# Holstein polaron with dispersive optical phonons

**Student:** What is the system, and what is assumed?

**Lecturer:** A model memory oxide. One excess electron moves along a row of $N$ metal sites closed into a ring, and each site carries one optical oscillator. I set $\hbar=1$ and the lattice constant to 1, so every $\Omega$ is an energy and wave numbers are dimensionless. The Hamiltonian is

$$H=T+\sum_q\Omega_q b_q^\dagger b_q+g\sum_j |j\rangle\langle j|\,(b_j+b_j^\dagger),\tag{1}$$

$$T=-t\sum_j\big(|j+1\rangle\langle j|+|j\rangle\langle j+1|\big),\qquad \Omega_q=\Omega_0+2\Omega_1\cos q .$$

The conventions are $b_j=N^{-1/2}\sum_q e^{iqj}b_q$, $t>0$ and $g$ real and independent of $q$. The premises are:

1. $\Omega_0>2|\Omega_1|$, so every phonon energy is positive.
2. $t$ is treated to first order, while $g$ is kept to all orders.
3. $N\to\infty$ at the end.

For the phonon continuum I shall add $|\Omega_1|<\Omega_0/6$ and $4t<\Omega_0-2|\Omega_1|$.

## Binding energy

**Student:** The dispersion averages to zero over the zone. Then the binding energy should be $g^2/\Omega_0$, as for a single oscillator.

**Lecturer:** Let us see which average appears. Put the electron on site $j$ and set $t=0$. The rest of (1) is a sum over modes, and each mode is a completed square:

$$\Omega_q b_q^\dagger b_q+\frac{g}{\sqrt N}\big(e^{iqj}b_q+e^{-iqj}b_q^\dagger\big)=\Omega_q\big(b_q^\dagger-\alpha_q^*(j)\big)\big(b_q-\alpha_q(j)\big)-\frac{g^2}{N\Omega_q},$$

$$\alpha_q(j)=-\frac{g\,e^{-iqj}}{\sqrt N\,\Omega_q}.\tag{2}$$

The lowest energy is therefore $-E_p$ with

$$E_p=\frac1N\sum_q\frac{g^2}{\Omega_q}\;\longrightarrow\;g^2J,\qquad J=\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,\frac{1}{\Omega_0+2\Omega_1\cos q}.$$

It is the average of $1/\Omega_q$, not the inverse of the average. With $z=e^{iq}$ and $\Omega_1\neq0$,

$$J=\oint_{|z|=1}\frac{dz}{2\pi i}\,\frac{1}{\Omega_1z^2+\Omega_0z+\Omega_1}.$$

Write $s=\sqrt{\Omega_0^2-4\Omega_1^2}$. The poles are $z_\pm=(-\Omega_0\pm s)/(2\Omega_1)$. Their product is 1 and $|z_+|<|z_-|$, so $z_+$ alone lies inside the circle. Its residue is $1/[\Omega_1(z_+-z_-)]=1/s$. Hence

$$\boxed{E_p=\frac{g^2}{\sqrt{\Omega_0^2-4\Omega_1^2}}}\tag{3}$$

This also holds at $\Omega_1=0$, where $J=1/\Omega_0$. For $\Omega_1\ne0$ of either sign, $E_p$ exceeds $g^2/\Omega_0$.

## Hopping with the lattice attached

**Student:** Now the electron hops. Does the lattice distortion follow it?

**Lecturer:** Use a frame in which the distortion is attached to the electron. Define

$$U=\sum_j|j\rangle\langle j|\,D_j,\qquad D_j=\exp\sum_q\big[\alpha_q(j)b_q^\dagger-\alpha_q^*(j)b_q\big].$$

Since $D_j^\dagger b_qD_j=b_q+\alpha_q(j)$, the squares above lose their shifts:

$$\tilde H=U^\dagger HU=-E_p+\sum_q\Omega_qb_q^\dagger b_q+\tilde T,\tag{4}$$

$$\tilde T=-t\sum_j\big(|j+1\rangle\langle j|\,D_{j+1}^\dagger D_j+\text{h.c.}\big).$$

No approximation has been made. $U$ commutes with a joint translation of electron and lattice, so the total wave number $k$ keeps its meaning.

**Student:** Products of displacement operators carry phases. A phase would shift the band.

**Lecturer:** Check it. From $e^Xe^Y=e^{X+Y}e^{[X,Y]/2}$, valid when the commutator is a number,

$$D_{j+1}^\dagger D_j=e^{i\varphi}\exp\sum_q\big(\Delta_qb_q^\dagger-\Delta_q^*b_q\big),\qquad \Delta_q=\alpha_q(j)-\alpha_q(j+1),$$

$$\varphi=\operatorname{Im}\sum_q\alpha_q^*(j+1)\alpha_q(j)=\frac{g^2}{N}\sum_q\frac{\sin q}{\Omega_q^2}=0 .$$

The last sum vanishes because $\Omega_q$ is even in $q$. The same commutator rule gives the normal-ordered form

$$D_{j+1}^\dagger D_j=e^{-S}\,e^{\sum_q\Delta_qb_q^\dagger}\,e^{-\sum_q\Delta_q^*b_q},\qquad S=\frac12\sum_q|\Delta_q|^2.\tag{5}$$

From (2), $|\Delta_q|^2=g^2|1-e^{-iq}|^2/(N\Omega_q^2)=2g^2(1-\cos q)/(N\Omega_q^2)$. So

$$S=\frac{g^2}{N}\sum_q\frac{1-\cos q}{\Omega_q^2}\;\longrightarrow\;g^2\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,\frac{1-\cos q}{\Omega_q^2}.$$

**Student:** Another contour integral, with double poles?

**Lecturer:** Differentiating $J=1/s$ under the integral sign is shorter:

$$\int\frac{dq}{2\pi}\frac1{\Omega_q^2}=-\frac{\partial J}{\partial\Omega_0}=\frac{\Omega_0}{s^3},\qquad
\int\frac{dq}{2\pi}\frac{\cos q}{\Omega_q^2}=-\frac12\frac{\partial J}{\partial\Omega_1}=-\frac{2\Omega_1}{s^3}.$$

Subtract the second from the first:

$$S=\frac{g^2(\Omega_0+2\Omega_1)}{(\Omega_0^2-4\Omega_1^2)^{3/2}}.\tag{6}$$

At $t=0$ the zero-phonon states of (4) have energy $-E_p$ for every $k$, and phonon states lie higher by at least $\Omega_{\min}=\Omega_0-2|\Omega_1|$. There is one zero-phonon state for each $k$, and $\tilde T$ conserves $k$. First-order perturbation theory is therefore the expectation value of $\tilde T$. By (5), the vacuum expectation value of each lattice factor is $e^{-S}$, which leaves a nearest-neighbour band:

$$\boxed{E(k)=-E_p-2t^*\cos k,\qquad t^*=t\exp\!\left[-\frac{g^2(\Omega_0+2\Omega_1)}{(\Omega_0^2-4\Omega_1^2)^{3/2}}\right]}\tag{7}$$

## Deeper, yet more mobile

**Student:** That looks contradictory. For small negative $\Omega_1$ the binding energy rises, but your exponent falls. A more strongly bound polaron should be heavier.

**Lecturer:** The two quantities ask different questions. $E_p$ concerns one distortion. $S$ concerns the difference between two distortions centred on neighbouring sites. Transform (2) back to sites. The same residue calculation gives the displacement amplitude on site $m$:

$$\alpha_m(j)=-\frac gN\sum_q\frac{e^{iq(m-j)}}{\Omega_q}\;\longrightarrow\;-\frac gs\,\zeta^{|m-j|},\qquad\zeta=z_+=\frac{s-\Omega_0}{2\Omega_1}.$$

Since $s<\Omega_0$, negative $\Omega_1$ gives $\zeta>0$, so the neighbouring site is displaced in the same sense. When the electron arrives there, part of the distortion is already present. Expanding the square in (5) shows the competition:

$$S=\underbrace{\frac{g^2\Omega_0}{s^3}}_{\text{size of one distortion}}-\underbrace{\frac{-2g^2\Omega_1}{s^3}}_{\text{part shared by neighbours}}.$$

**Student:** Then a more negative $\Omega_1$ means a smaller $S$ every time?

**Lecturer:** Differentiate. With $x=\Omega_1/\Omega_0$, equation (6) reads $S=(g/\Omega_0)^2(1-2x)^{-3/2}(1+2x)^{-1/2}$, so

$$\frac{d\ln S}{dx}=\frac{3}{1-2x}-\frac1{1+2x}=\frac{2+8x}{1-4x^2}.$$

At fixed $g$ and $\Omega_0$, $S$ falls as $x$ goes from 0 to $-1/4$. It rises again beyond that, because the growing size of the distortion then outweighs the shared part.

The plot below shows $E_p$ and $S$ against $\Omega_1/\Omega_0$ at fixed $g$ and $\Omega_0$, each divided by its value without dispersion. Going left from zero, the binding energy rises throughout, whereas $S$ first falls, reaches its minimum at the marked ratio $-1/4$ and then rises. Between zero and that mark the polaron becomes both deeper and more mobile.

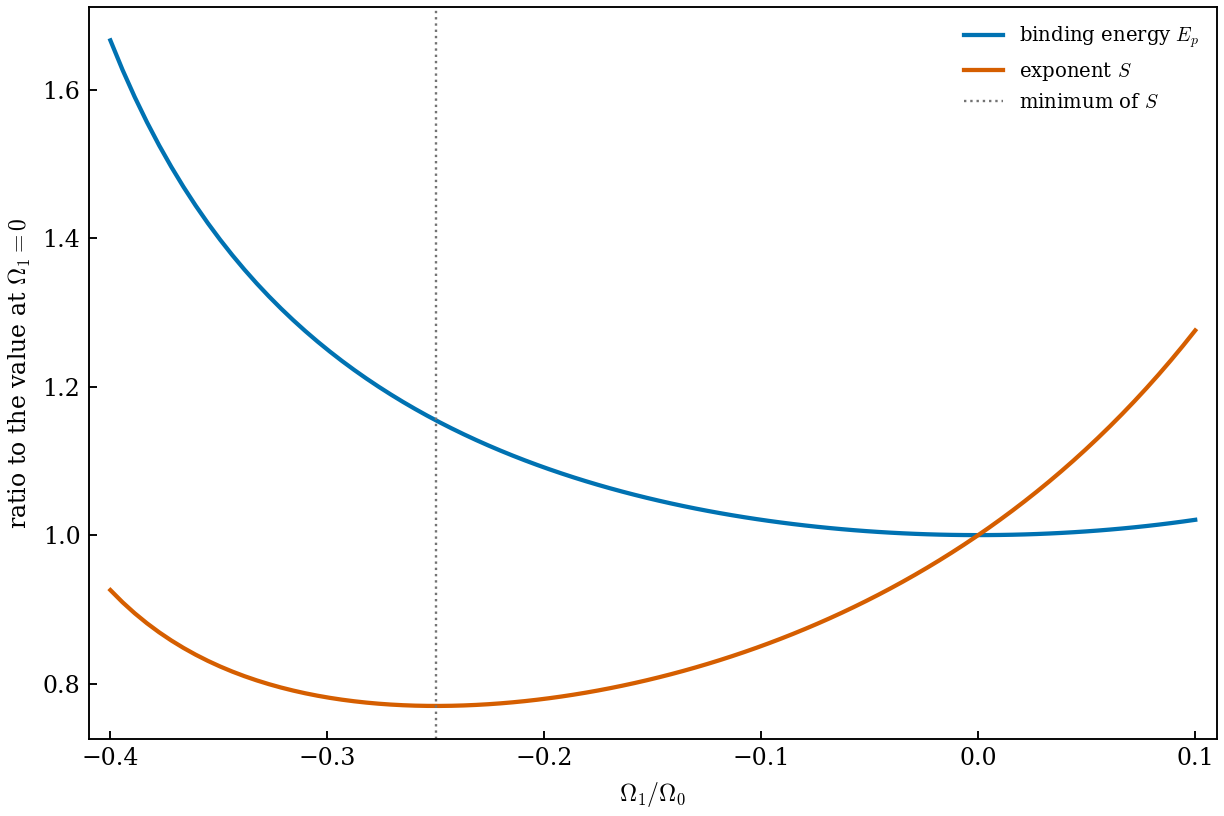

## Where the phonon continuum begins

**Student:** Add one free phonon of wave number $q$. Momentum conservation leaves $k-q$ for the polaron, and you will claim the edge is

$$E_c(k)=\min_q\big[E(k-q)+\Omega_q\big].\tag{8}$$

But the phonon scatters from the polaron. Why may I simply add the energies?

**Lecturer:** We compute the scattering term. The additional premise $|\Omega_1|<\Omega_0/6$ is equivalent to $\Omega_0+2|\Omega_1|<2\Omega_{\min}$. At $t=0$ the one-phonon energies are then separated both from the zero-phonon energy and from all energies with two or more phonons. To first order in $t$ we need only the block of $\tilde H$ between one-phonon states. At total wave number $k$ they are

$$|k;q\rangle=\frac1{\sqrt N}\sum_je^{i(k-q)j}|j\rangle\,b_q^\dagger|0\rangle .$$

Equation (5) gives

$$\langle0|b_p\,D_{j+1}^\dagger D_j\,b_q^\dagger|0\rangle=e^{-S}\big(\delta_{pq}-\Delta_p\Delta_q^*\big).$$

In the sum over $j$, the factor $e^{-i(p-q)j}$ in $\Delta_p\Delta_q^*$ cancels the factor $e^{i(p-q)j}$ from the Bloch phases. The forward hop therefore contributes

$$e^{-i(k-q)}\delta_{pq}-\frac{g^2}{N\Omega_p\Omega_q}\,e^{-i(k-p)}(1-e^{-ip})(1-e^{iq})$$

times $-t^*$. The product of the last three factors equals $4\sin\frac p2\sin\frac q2\,e^{-i[k-(p+q)/2]}$. Adding the Hermitian conjugate gives the block

$$H^{(1)}_{pq}=\big[E(k-q)+\Omega_q\big]\delta_{pq}+W_{pq},\tag{9}$$

$$W_{pq}=\frac{8t^*g^2}{N}\,\frac{\sin\frac p2\,\sin\frac q2}{\Omega_p\Omega_q}\,\cos\!\Big(k-\frac{p+q}2\Big).$$

**Student:** Each element is of order $1/N$, but there are $N^2$ of them. That is not obviously harmless.

**Lecturer:** Right, so counting powers of $N$ is no proof. Use the rank instead. The addition theorem gives

$$\cos\!\Big(k-\frac{p+q}2\Big)=\cos\frac{p-k}2\cos\frac{q-k}2-\sin\frac{p-k}2\sin\frac{q-k}2 .$$

So $W=uu^{\mathsf T}-vv^{\mathsf T}$ with two real vectors $u$ and $v$. Let $A$ be the diagonal part of (9), and number eigenvalues upward from $\lambda_1$. Weyl's inequalities say that adding $uu^{\mathsf T}$ lowers no eigenvalue and raises none past its next higher neighbour; subtracting $vv^{\mathsf T}$ does the reverse. Therefore

$$\lambda_{i-1}(A)\le\lambda_i(A+W)\le\lambda_{i+1}(A),\qquad 2\le i\le N-1 .$$

As $N\to\infty$ the allowed $q$ fill the zone, and for any fixed $i\ge2$ both bounds tend to the minimum in (8). The continuum of (9) begins there. At most one level, $\lambda_1$, can separate below it, as a bound state of polaron and phonon.

**Student:** Could two soft phonons give a lower continuum?

**Lecturer:** $T$ has eigenvalues $-2t\cos k$, so neither $T$ nor $\tilde T$ can lower an energy by more than $2t$. States with two or more phonons thus lie no lower than $-E_p+2\Omega_{\min}-2t$ at this order. In (8), choosing the phonon of lowest energy shows that $E_c(k)\le-E_p+2t^*+\Omega_{\min}$. Since $t^*\le t$, the premise $4t<\Omega_{\min}$ puts the one-phonon edge lower.

**Student:** Can the minimum be written out?

**Lecturer:** Yes. Insert (7):

$$E(k-q)+\Omega_q=-E_p+\Omega_0+2\operatorname{Re}\big[(\Omega_1-t^*e^{-ik})e^{iq}\big].$$

As $q$ runs through the zone, the phase of the bracket takes every value. The smallest real part is minus the modulus:

$$\boxed{E_c(k)=-E_p+\Omega_0-2\sqrt{t^{*2}+\Omega_1^2-2\Omega_1t^*\cos k}}\tag{10}$$

## A chain with negative phonon dispersion

**Student:** Put numbers in.

**Lecturer:** Take $\Omega_1/\Omega_0=$ −0.1. For the model oxide I assume $\Omega_0=$ 50 meV, $g=$ 50 meV and $t=$ 1 meV. Then $\Omega_1=$ −5.00 meV and $\Omega_{\min}=$ 40.0 meV. The premises hold: $|\Omega_1|<\Omega_0/6$, and $4t=$ 4.00 meV is below $\Omega_{\min}$.

Equation (3) gives $E_p=$ 51.03 meV, against $g^2/\Omega_0=$ 50.00 meV without dispersion.

For the exponent, the size term is 1.063 and the shared part is 0.2126. The difference is $S=$ 0.8505, so $t^*=$ 0.4272 meV. Without dispersion, $S=$ 1.000 and $t^*=$ 0.3679 meV. In this model the dispersive chain has the deeper polaron and also the wider band.

**Student:** Is your $t$ small enough for first order?

**Lecturer:** Bound the second-order shift of $E(k)$. It is

$$-\sum_m\frac{|\langle m|\tilde T|k\rangle|^2}{\omega_m},$$

where $|k\rangle$ is the zero-phonon state and $m$ runs over states with phonons, of energy $\omega_m\ge\Omega_{\min}$ above $-E_p$. The numerators add up to at most $\|\tilde T|k\rangle\|^2\le4t^2$. The shift is therefore at most $4t^2/\Omega_{\min}=$ 0.100 meV in magnitude, less than a tenth of the bandwidth $4t^*=$ 1.71 meV.

Equations (7) and (10) then give, in meV:

| $k$ | $E(k)$ | $E_c(k)$ | $E_c(k)-E(k)$ |
|---|---|---|---|
| $0$ | -51.89 | -11.89 | 40.00 |
| $\pi/2$ | -51.03 | -11.07 | 39.96 |
| $\pi$ | -50.18 | -10.18 | 40.00 |

**Student:** The gap is the same at both ends. Coincidence?

**Lecturer:** No. For $\Omega_1<0$ and $t^*<|\Omega_1|$, as here, the square root in (10) is $|\Omega_1|+t^*$ at $k=0$ and $|\Omega_1|-t^*$ at $k=\pi$. Subtracting $E(k)$ cancels $t^*$ in both cases and leaves $\Omega_0-2|\Omega_1|=\Omega_{\min}$. At both ends the cheapest phonon has $q=0$, so the polaron keeps its wave number and the gap is the energy of that phonon.